# Thermionic barrier cooler: how zT responds to a change

## Question

A Si/SiGe microcooler is modelled as two Si contacts separated by a SiGe barrier layer. Starting from the baseline below, what happens to $zT$, and by how much, in each case?

1. The barrier height is lowered by 20 meV.
2. The barrier layer is made half as thick.
3. The mean temperature is raised from 300 K to 330 K.
4. The layer is made half as thick and the Richardson constant is doubled.
5. The layer's lattice conductivity is replaced by that of bulk Si.

Everything not named in a change stays fixed.

**Baseline.** $T=$ 300 K. Assumed model parameters:

- barrier height $\phi=$ 0.10 eV, measured from the electrochemical potential to the barrier top
- effective Richardson constant $A^*=$ 200 A/(cm² K²)
- lattice conductivity $\kappa_L=$ 2 W/(m K)
- layer thickness $d=$ 200 nm

**Premises.** Electrons cross the layer without scattering or tunnelling. Their band is parabolic, and their occupation above the barrier has the Maxwell form. Lattice heat flows in parallel, with conductance per area $K_L=\kappa_L/d$. Contact resistances are left out. Voltage and temperature differences are small (linear response).

## The figure of merit

**Emission.** Let $\varepsilon$ be the energy above the barrier top and $b=\phi/kT$. In a parabolic band the number of transverse modes grows as $\varepsilon$, so each contact emits

$$J=\frac{A^*}{k^2}\int_0^\infty \varepsilon\,e^{-(\phi+\varepsilon)/kT}\,d\varepsilon=A^*T^2e^{-b}.$$

With the weight $\varepsilon e^{-\varepsilon/kT}$ the mean of $\varepsilon$ is $2kT$. On average an emitted electron therefore carries the heat $\phi+2kT$, counted from the electrochemical potential.

**Conventions.** $e>0$. The hot side has temperature excess $\Delta T$ and electrochemical potential excess $eV$. $J_{net}$ is $e$ times the net electron flux from hot to cold, and $Q$ is the electronic heat flux in that direction. $S$ denotes the magnitude of the thermopower. Then

$$J_{net}=GV+GS\,\Delta T,\qquad Q=GST\,V+(K_e+GS^2T)\,\Delta T.$$

**Conductance.** Raising the electrochemical potential of one contact by $eV$ lowers its barrier by $eV$:

$$G=\frac{eJ}{kT}=\frac{eA^*T}{k}e^{-b}.$$

**Thermopower.** At fixed $\phi$, $\partial J/\partial T=(b+2)J/T$. Dividing by $G$ gives

$$S=\frac{k}{e}(b+2).$$

This agrees with the mean heat per electron, since $eST=\phi+2kT$.

**Electronic heat conductance.** At $V=0$,

$$\frac{\partial}{\partial T}\left[\frac{J}{e}(\phi+2kT)\right]=\frac{kJ}{e}\left[(b+2)^2+2\right].$$

The first term in the bracket is $GS^2T$. It drops out at zero current, which leaves

$$K_e=\frac{2kJ}{e}=2\left(\frac{k}{e}\right)^2GT.$$

**Result.** Insert these in $zT=GS^2T/(K_e+K_L)$:

$$\boxed{zT=\frac{(b+2)^2}{2+r}},\qquad r=\frac{K_L}{(k/e)^2GT}=\lambda e^{b},\qquad \lambda=\frac{eK_L}{kA^*T^2}.$$

A useful second variable is the lattice share of the heat conductance,

$$s=\frac{K_L}{K_L+K_e}=\frac{r}{2+r}.$$

## The best barrier

At fixed $\lambda$,

$$\frac{\partial\ln zT}{\partial b}=\frac{2}{b+2}-s=\frac{4-br}{(b+2)(2+r)}.$$

For $b>0$ the product $br=\lambda be^b$ rises steadily from zero. The slope thus changes sign once, from plus to minus, and $zT$ has one maximum. There

$$b+2=\frac{2}{s}=2\left(1+\frac{K_e}{K_L}\right).$$

Since $K_e$ itself depends on $b$, this condition is implicit. Its solution uses the Lambert function $W$, defined by $We^W=x$:

$$b_*=W(4/\lambda),\qquad zT_{max}=\frac{b_*(b_*+2)}{2}.$$

## Prediction by reasoning

The baseline has $b=$ 3.87, $r=$ 30.9 and $s=$ 0.939. Its figure of merit is $zT=$ 1.05.

**1. Lower barrier: $zT$ rises.** Two effects compete. The mean heat per electron is smaller, so $S$ falls; more electrons cross, so $G/(K_e+K_L)$ grows. The second effect wins when $s>2/(b+2)$. Here $2/(b+2)=$ 0.341, which is below $s$. Holding the logarithmic slope at its baseline value predicts a factor of 1.59.

**2. Half the thickness: $zT$ falls.** In this ballistic model $G$ does not depend on $d$, while $K_L$ doubles. Multiplying $K_L$ by $m$ multiplies $zT$ by

$$\frac{2+r}{2+mr}=\frac{1}{1+(m-1)s}.$$

For $m=2$ the factor is $1/(1+s)$, which lies between 1/2 and 1. The large lattice share puts it near the lower end.

**3. Higher temperature: $zT$ rises.** At fixed $\phi$, $b$ falls as $1/T$, and so does the term $b$ in $S$. But $G$ grows. With $\lambda\propto T^{-2}$,

$$\frac{d\ln zT}{d\ln T}=-\frac{2b}{b+2}+(b+2)s.$$

This is positive when $s(b+2)^2>2b$. Because $(b-2)^2\ge0$ implies $(b+2)^2\ge8b$, a lattice share $s>1/4$ is sufficient. The baseline meets that condition. Its exponent is 4.19, which predicts a factor of 1.49.

**4. Half the thickness and twice $A^*$: no change.** Both $K_L$ and $G$ double. Their ratio, and hence $\lambda$, stays fixed; $b$ is untouched.

**5. Bulk Si conductivity: $zT$ falls steeply.** The compiled value for Si is 130 W/(m K) (Ioffe Institute, temperature not stated). The model applies it unchanged to the layer, so $m=$ 65. The factor from case 2 then applies.

## Calculation

The finite changes, put into the boxed formula, give:

| Case | $b$ | $s$ | $zT$ | $zT$ / baseline |
|---|---:|---:|---:|---:|
| Baseline | 3.87 | 0.939 | 1.05 | 1 |
| 1. Lower barrier | 3.09 | 0.877 | 1.60 | 1.53 |
| 2. Half thickness | 3.87 | 0.969 | 0.541 | 0.516 |
| 3. Higher temperature | 3.52 | 0.900 | 1.53 | 1.46 |
| 4. Half thickness, twice $A^*$ | 3.87 | 0.939 | 1.05 | 1 |
| 5. Bulk Si conductivity | 3.87 | 0.999 | 0.0172 | 0.0164 |

All five signs agree with the reasoning. In cases 1 and 3 the predicted factors differ from the table because the slopes change along the way.

## Two further responses

**How far should the barrier be lowered?** The baseline $\lambda=$ 0.645 gives $b_*=$ 1.45, or $\phi_*=$ 37.5 meV. There $zT_{max}=$ 2.51. Case 1 stops above this height, so lowering the barrier further, down to $\phi_*$, still raises $zT$. Below $\phi_*$ the sign of the response reverses: the loss in $S^2$ outweighs the gain in $G/(K_e+K_L)$.

**What if the barrier is retuned after the thickness is halved?** Taking the logarithm of $\lambda b_*e^{b_*}=4$ and differentiating gives

$$\frac{db_*}{d\ln\lambda}=-\frac{b_*}{1+b_*},\qquad \frac{d\,zT_{max}}{d\ln\lambda}=-b_*.$$

More lattice heat therefore calls for a lower barrier, and it lowers the attainable maximum. Doubling $\lambda$ moves the best height to 27.6 meV and the maximum to 1.64. The maximum is thus multiplied by 0.653. With the barrier held at $\phi_*$, where $s=2/(b_*+2)$, halving the thickness multiplies $zT$ by $1/(1+s)=$ 0.633. Retuning recovers part of the loss in this model.

How does the best barrier height shift when the layer is made half as thick? The plot shows the Maxwell result for $zT$ against $\phi$ at thicknesses of 200 nm and 100 nm, with $T=$ 300 K, $A^*=$ 200 A/(cm² K²) and $\kappa_L=$ 2 W/(m K) held fixed. The thinner layer has the lower curve throughout, and its maximum lies at a lower barrier.

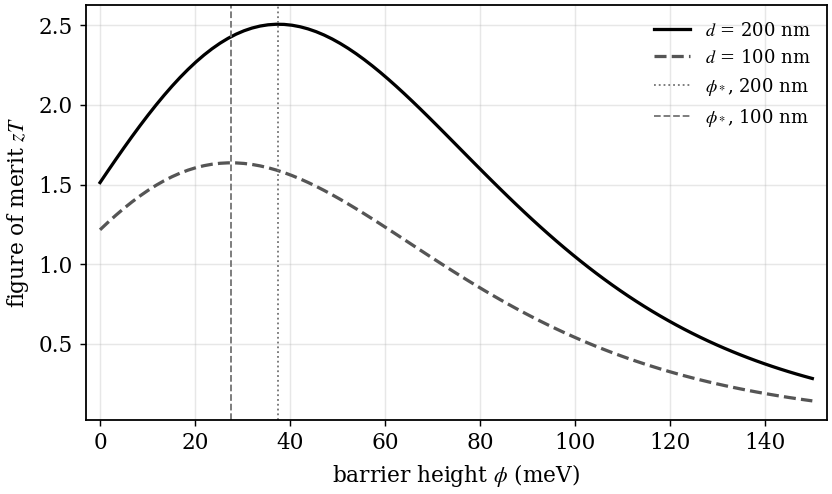

## Check of the Maxwell premise

At the best height $e^{-b_*}=$ 0.234, so the occupation deserves a check. Replace the Maxwell weight by the Fermi function $f=1/(e^{u+b}+1)$, with $u=\varepsilon/kT$, and define

$$\Lambda_n=\int_0^\infty u\,(u+b)^n\left(-\frac{\partial f}{\partial u}\right)du.$$

Linearising the difference of the two emitted fluxes gives $G\propto\Lambda_0$ and $S=(k/e)\Lambda_1/\Lambda_0$. The electronic heat conductance is $(kA^*T^2/e)(\Lambda_2-\Lambda_1^2/\Lambda_0)$. Hence

$$zT=\frac{\Lambda_1^2/\Lambda_0}{\Lambda_2-\Lambda_1^2/\Lambda_0+\lambda}.$$

In the Maxwell limit $\Lambda_0=e^{-b}$, $\Lambda_1=(b+2)e^{-b}$ and $\Lambda_2=(b^2+4b+6)e^{-b}$, which restores the boxed result.

| Barrier | $zT$, Maxwell | $zT$, Fermi |
|---|---:|---:|
| Baseline $b$ | 1.05 | 1.04 |
| $b=b_*$ | 2.51 | 2.48 |

## Answer

In this model $zT$ rises for a lower barrier (factor 1.53) and for a higher temperature (factor 1.46). It falls for a thinner layer (factor 0.516) and for bulk Si conductivity (factor 0.0164). It stays the same when $K_L$ and $A^*$ are doubled together. The sign of the barrier response is set by $br$: a lower barrier helps while $br>4$ and hurts once $br<4$.